# Relaxation rates of a mixed surface film: comments on interlacing, limits and crossovers

**Result.** Species $i=1,\dots,n$ ($n\ge2$) compete for identical sites, one molecule per site, in a gas of fixed composition:
$$\dot\theta_i=a_i\Big(1-\sum_j\theta_j\Big)-d_i\theta_i,\qquad a_i>0,\quad 0<d_1<\dots<d_n .$$
Deviations from steady state decay as $e^{-rt}$, where
$$F(r)\equiv\sum_i\frac{a_i}{r-d_i}=1 .$$
One $r$ lies in each gap $(d_i,d_{i+1})$ and one above $d_n$.

**On "where $F=1$ comes from".** The decay matrix is $M_{ij}=d_i\delta_{ij}+a_i$, and
$$\det(M-r)=\prod_i(d_i-r)\,[1-F(r)].$$
At $r=d_i$ this determinant equals $a_i\prod_{j\ne i}(d_j-d_i)\neq0$, so no root is lost by dividing.

**On "one in each gap".** Let $G(r)=-F'(r)=\sum_i a_i/(r-d_i)^2>0$. Across a gap $F$ falls from $+\infty$ to $-\infty$; above $d_n$ it falls from $+\infty$ to $0$. That gives $n$ real roots of a polynomial of degree $n$, hence all of them. In the lowest gap, $a_1/(r_1-d_1)=1+\sum_{j>1}a_j/(d_j-r_1)>1$, so
$$d_1<r_1<d_1+a_1 .$$
Competition slows the slowest species relative to its adsorption alone, but never below its desorption rate.

**On dimensions.** All $2n$ parameters are rates. Thus $r/d_n$ depends on $2n-1$ ratios, and multiplying every $a_i$ and $d_i$ by $c$ multiplies every $r$ by $c$.

**On dilute and concentrated gas.** Multiply all gas concentrations by $\lambda$, so that $a_i\to\lambda a_i$ and $\lambda F(r)=1$. Write $F_k,G_k$ for the sums without species $k$. For $\lambda\to0$, isolating the pole at $d_i$ gives
$$r_i=d_i+\lambda a_i+\lambda^2a_iF_i(d_i)+O(\lambda^3).$$
For $\lambda\to\infty$, $n-1$ roots approach the zeros $z_i$ of $F$, one per gap. Linearising $F(r)=1/\lambda$ gives
$$r_i=z_i-\frac{1}{\lambda G(z_i)}+O(\lambda^{-2}).$$
For the top root let $A=\sum_i a_i$, $\bar d=\sum_i a_id_i/A$ and $\sigma^2=\sum_i a_i(d_i-\bar d)^2/A$. With $s=r-\bar d$, the equation becomes $s=\lambda A(1+\sigma^2/s^2+\dots)$, so
$$r_n=\lambda A+\bar d+\frac{\sigma^2}{\lambda A}+O(\lambda^{-2}).$$
More gas speeds up one mode without bound; the others saturate.

**On changing one parameter.** Let $B_k=\sum_{j\ne k}a_j$, and let $\rho$ be a root of $F_k=1$, the problem without species $k$. Differentiating $F(r)=1$ gives
$$\frac{\partial r}{\partial a_k}=\frac{1}{(r-d_k)G(r)},\qquad \frac{\partial r}{\partial d_k}=\frac{a_k}{(r-d_k)^2G(r)} .$$
These slopes, and expansion about the poles, yield:

| Limit | Root tied to species $k$ | Other roots |
|---|---|---|
| $a_k\to0$ | $d_k+\dfrac{a_k}{1-F_k(d_k)}$ | $\rho+\dfrac{a_k}{(\rho-d_k)G_k(\rho)}$ |
| $a_k\to\infty$ | $a_k+B_k+d_k$ | $d_j+\dfrac{a_j(d_k-d_j)}{a_k}$ |
| $d_k\to\infty$ | $d_k+a_k+\dfrac{a_kB_k}{d_k}$ | $\rho-\dfrac{a_k}{d_kG_k(\rho)}$ |

For $d_k\to0$, every root is $r^0+d_k\,w$, with $w=a_k/[(r^0)^2G(r^0)]$ and $r^0$, $G$ taken at $d_k=0$.

The first row requires $F_k(d_k)\ne1$. If $d_k$ coincides with some $\rho$, the balance $a_k/\epsilon=G_k(d_k)\epsilon$ replaces it: two roots separate as $d_k\pm\sqrt{a_k/G_k(d_k)}$.

**On the silica film.** Take hydroxylated silica as a model surface of identical sites. All rates below are assumed.

| Species | $a$ (1/s) | $d$ (1/s) |
|---|---|---|
| phthalate (1) | 10⁻⁴ | 10⁻⁵ |
| alcohol (2) | 0.02 | 0.01 |
| water (3) | 2 | 1 |

The roots of $\lambda F=1$ are:

| $\lambda$ | $r_1$ (1/s) | $r_2$ (1/s) | $r_3$ (1/s) |
|---|---|---|---|
| 0.001 | 1.01 × 10⁻⁵ | 0.0100 | 1.00 |
| 1 | 3.00 × 10⁻⁵ | 0.0166 | 3.01 |
| 100 | 3.49 × 10⁻⁵ | 0.0198 | 203 |

At $\lambda=1$ the slowest mode has a time constant of 3.34 × 10⁴ s, against 9090 s for phthalate alone. The small-$a_1$ formula gives $r_1=$ 3.00 × 10⁻⁵ 1/s. As $d_1\to0$, its factor $1/[1-F_1(d_1)]$ becomes $1/(1+a_2/d_2+a_3/d_3)$, the vacant fraction of a steady water–alcohol layer.

The passage from dilute to concentrated gas is plotted for this film as $r_i/d_i$ against $\lambda$, with the assumed $a_i$ and $d_i$ held fixed. All three ratios start near 1; $r_1/d_1$ and $r_2/d_2$ level off towards $z_1/d_1=$ 3.50 and $z_2/d_2=$ 1.98, while $r_3/d_3$ keeps rising.

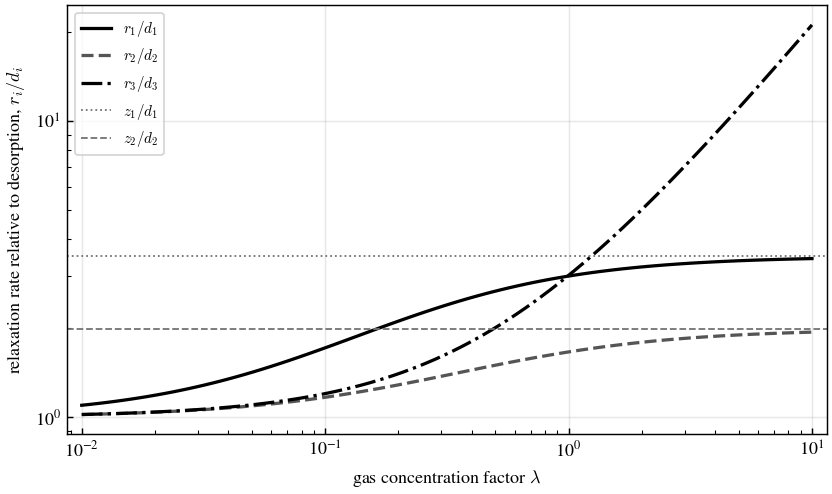

**On "where the crossovers lie".** Define a crossover as the parameter value at which two competing leading terms are equal.

- **Gas concentration.** For $i<n$, $d_i+\lambda a_i=z_i$ gives $\lambda_i=(z_i-d_i)/a_i$: here 0.250 for $r_1$ and 0.491 for $r_2$. For the top root, $d_n+\lambda a_n=\lambda A+\bar d$ gives $\lambda_n=(d_n-\bar d)/(A-a_n)$, here 0.490.
- **Phthalate adsorption.** The small-$a_1$ law reaches the large-$a_1$ limit $d_2$ at $a_1=(d_2-d_1)[1-F_1(d_1)]$, here 0.0500 1/s.
- **Phthalate desorption.** In $r_1=r_1^0+d_1w$ the two terms are equal at $d_1=r_1^0/w$, here 2.00 × 10⁻⁵ 1/s. The assumed $d_1$ is smaller, so the adsorption term $r_1^0$ dominates. At the other end, the correction $a_1B_1/d_1$ equals $a_1$ at $d_1=B_1$, here 2.02 1/s.